**How many acids can one photon make? The Poisson assumption in the acid-noise limit**

The noise of the acid count in a resist combines two random steps: the absorption of photons and the release of acids by each absorbed photon. The second step can be given a Poisson law. This section replaces that law by one with a ceiling on the acids per photon, and evaluates the change for an ArF resist with a mean yield of 0.3 acid per absorbed photon.

**Where the assumption enters**

Let n be the number of photons absorbed in a fixed volume of resist, Poisson-distributed with mean N. Photon i produces mᵢ acids. The mᵢ are independent of each other and of n, and all follow the same law, with mean ⟨m⟩ = φ. Acids are counted where they are created, before diffusion. The total is A = m₁ + … + mₙ.

For a given n, the mean of A is nφ and its variance is n Var(m). The law of total variance gives

Var(A) = N Var(m) + φ² Var(n) = N [Var(m) + φ²] = N⟨m²⟩,

because Var(n) = N. The mean is ⟨A⟩ = Nφ, so the relative variance, defined as V = Var(A)/⟨A⟩², is

V = ⟨m²⟩/(Nφ²).

No particular law for m has been used so far. To see what such a law contributes, write m² = m + m(m − 1):

V = (1/N) [1/φ + ⟨m(m − 1)⟩/φ²].

The quantity m(m − 1) counts ordered pairs of acids made by the same photon. The first term in the bracket is the noise of acids created independently of each other, and the second is the extra noise from acids that arrive together.

The Poisson assumption enters here. A Poisson law for m has ⟨m(m − 1)⟩ = φ², so the pair term equals 1 and

V_P = (1 + 1/φ)/N.

As φ → ∞ this tends to the photon limit 1/N. The "1" that survives in this limit is the pair term. At small φ the same term requires some photons to make two or more acids, even though the mean yield is below one.

**Dropping the assumption**

Suppose that a photon can make at most k acids. As a model, give it k independent release channels, each of which yields one acid with probability φ/k. This requires φ ≤ k. There are k(k − 1) ordered pairs of different channels, and each pair fires with probability (φ/k)², so

⟨m(m − 1)⟩ = k(k − 1)(φ/k)² = φ²(1 − 1/k).

The relative variance becomes

V_k = (1 + 1/φ − 1/k)/N.

The correction to the Poisson result is therefore −1/(kN). In powers of 1/k the series ends at this first term, so within the model the first correction is the whole correction. For k → ∞ at fixed φ it vanishes and V_P returns. Relative to V_P it amounts to

(V_k − V_P)/V_P = −φ/[k(1 + φ)].

For k = 1 the pair term disappears altogether:

V₁ = 1/(φN).

**Size in the ArF resist**

The mean yield φ = 0.3 does not fix k. Take as the model's assumption that an absorbed photon activates one acid generator, which releases one acid or none. Then k = 1. The table compares this case with k = 2 and with the Poisson law.

| Ceiling k | N × relative variance | Change from Poisson law |
|---|---|---|
| 1 | 3.33 | −23.1 % |
| 2 | 3.83 | −11.5 % |
| ∞ (Poisson) | 4.33 | 0 |

With k = 1 the variance is smaller by 23.1 %. The relative standard deviation, which is the square root of V, is smaller by 12.3 %. For an assumed mean of N = 50 absorbed photons in the volume, it falls from 29.4 % to 25.8 %.

The same correction can be read as a dose. To reach a prescribed V, the Poisson law asks for N = (1 + 1/φ)/V photons, while the one-acid law asks for N = 1/(φV). Their ratio is 1 + φ, so the Poisson law overstates the required number of absorbed photons by a factor of 1.30.

The events responsible are few. Under the Poisson law, the probability that a photon makes two or more acids is 1 − (1 + φ)e^(−φ), or 3.69 % here. They carry weight because the variance depends on ⟨m²⟩: the pair part φ² supplies the fraction φ²/(φ + φ²) = φ/(1 + φ) of it, which is the relative correction found above.

**Effect on the chance of no acid**

A volume that receives no acid at all is a simple model of a stochastic failure. Its probability follows from the generating function g(z) = ⟨z^m⟩ of the yield. Averaging g(z)ⁿ over the Poisson law of n gives

⟨z^A⟩ = exp{N[g(z) − 1]}.

For k = 1, g(z) = 1 − φ + φz, and hence ⟨z^A⟩ = exp[φN(z − 1)]. This is the generating function of a Poisson law with mean φN: random selection of Poisson photons leaves a Poisson number of acids. Setting z = 0 gives

P₁(A = 0) = exp(−φN).

For Poisson-distributed m, g(z) = exp[φ(z − 1)], and therefore

P_P(A = 0) = exp[−N(1 − e^(−φ))].

The ratio of the two is

P_P/P₁ = exp[N(φ − 1 + e^(−φ))].

Since e^(−φ) > 1 − φ for φ > 0, the ratio exceeds 1 and grows exponentially with N. At the same mean number of acids, the Poisson law bunches them on fewer photons and leaves more volumes empty. For φ = 0.3 and the assumed N = 50, the probabilities are 2.35 × 10⁻⁶ for the Poisson law and 3.06 × 10⁻⁷ for the one-acid law, a ratio of 7.70. The relative correction to the variance is independent of N, but the correction to this failure probability is not.

**What remains of the photon limit**

The bound V ≥ 1/N does not depend on the Poisson assumption for m. It follows from ⟨m²⟩ ≥ ⟨m⟩², which holds for every law with a finite second moment. The way the bound is approached does depend on the assumption. With k = 1 it is reached at φ = 1, where every photon makes exactly one acid. The Poisson law gives 2/N at that yield and approaches 1/N as φ → ∞.

The approach to the photon limit is plotted as N times the relative variance against the mean yield φ, for k = 1, k = 2 and the Poisson law, with the yield φ = 0.3 of the ArF resist marked. All three curves fall as φ grows, at constant vertical distances from each other, but only the one for k = 1 meets the limit at φ = 1.

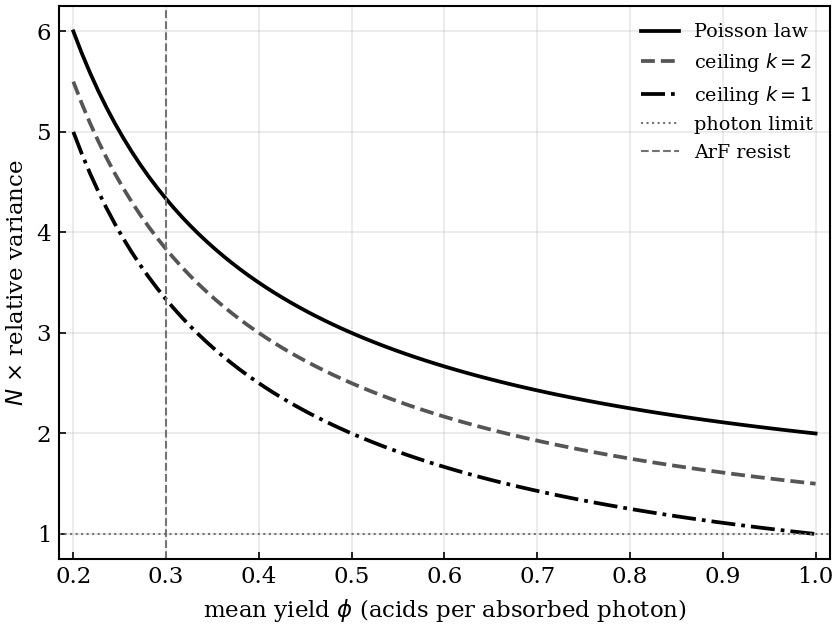

For φ < 1 there is a stricter bound. Since m is a non-negative integer, m² ≥ m, so ⟨m²⟩ ≥ φ and

V ≥ 1/(φN).

The one-acid law attains this bound. At φ = 0.3 no law for m, under the stated independence of the photons, can bring the relative variance below 3.33/N. The correction −1/N is thus the largest reduction that any change of the yield law can make at this mean yield. A further reduction at fixed N requires a higher φ.